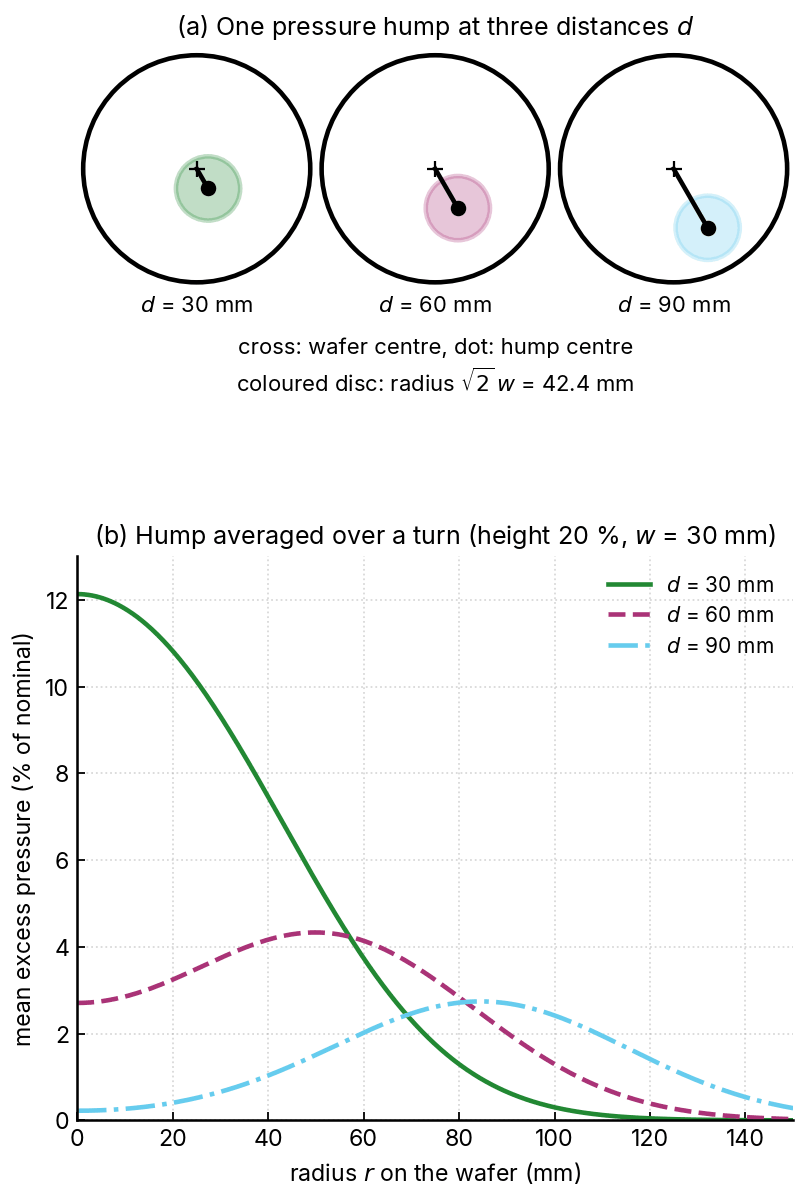

A wafer turns face down on a polishing pad. Somewhere beneath it, fixed in the room, sits a hump of extra pressure. The figure shows an idealised calculation with a bell-shaped hump of assumed height and width, $w = 30$ mm. Read it in four steps.

**1. Translate a curve into a motion.** Pick a radius $r$ in panel (b). A wafer point there travels round a circle, and the curve gives the extra pressure it meets, averaged over one turn. The hump only ever adds pressure, so no part of the circle can cancel it. Another turn repeats the same average. That is why the error survives rotation, smeared evenly around the wafer.

**2. Start at the left edge.** At $r = 0$ the wafer point stays in place, so it feels the hump's local height all the time. Follow each curve a little to the right: one falls and two rise. Now look for the cross in panel (a). In which drawing does the coloured disc cover it?

**3. Explain the match.** Let a point move slightly off the wafer centre, so that it traces a small circle. Compare its average pressure with that at the centre:

- Steps sideways, across the black line, lead away from the hump's peak and lose pressure. Call this contribution $-1$.
- Steps along the line go towards the peak and away from it. Far out on the flank, where the slope flattens outwards, the gain exceeds the loss. For a bell-shaped hump at distance $d$ from the wafer centre, this contributes $d^2/w^2 - 1$ in the same units.

The sum is $d^2/w^2 - 2$. For $d = 30$ mm it is $1 - 2 = -1$, so the average falls and the centre is a peak. For $d = 60$ mm it is $4 - 2 = +2$, so the average rises and the peak becomes a ring. The sign changes at $d = \sqrt{2}\,w$, which is exactly the radius of the coloured discs. A disc that covers the cross means a central dome; one that leaves it free means a ring.

**4. Compare differences as well as heights.** If wafer and pad turn at equal rates, the sliding speed is the same everywhere. With removal proportional to pressure, a crest in panel (b) becomes a trench in the wafer. The dashed crest stands about 1.6 percentage points above its own value at $r = 0$. Measure the dash-dotted curve in the same way. Its crest is lower, yet its trench is deeper relative to the wafer centre, because the more distant hump barely reaches that centre.

**Try it.** Move the hump to $d = 40$ mm. The sum is $16/9 - 2 \approx -0.2$: still a dome, but with a very flat top. Sketch that curve between the solid and dashed ones at $r = 0$.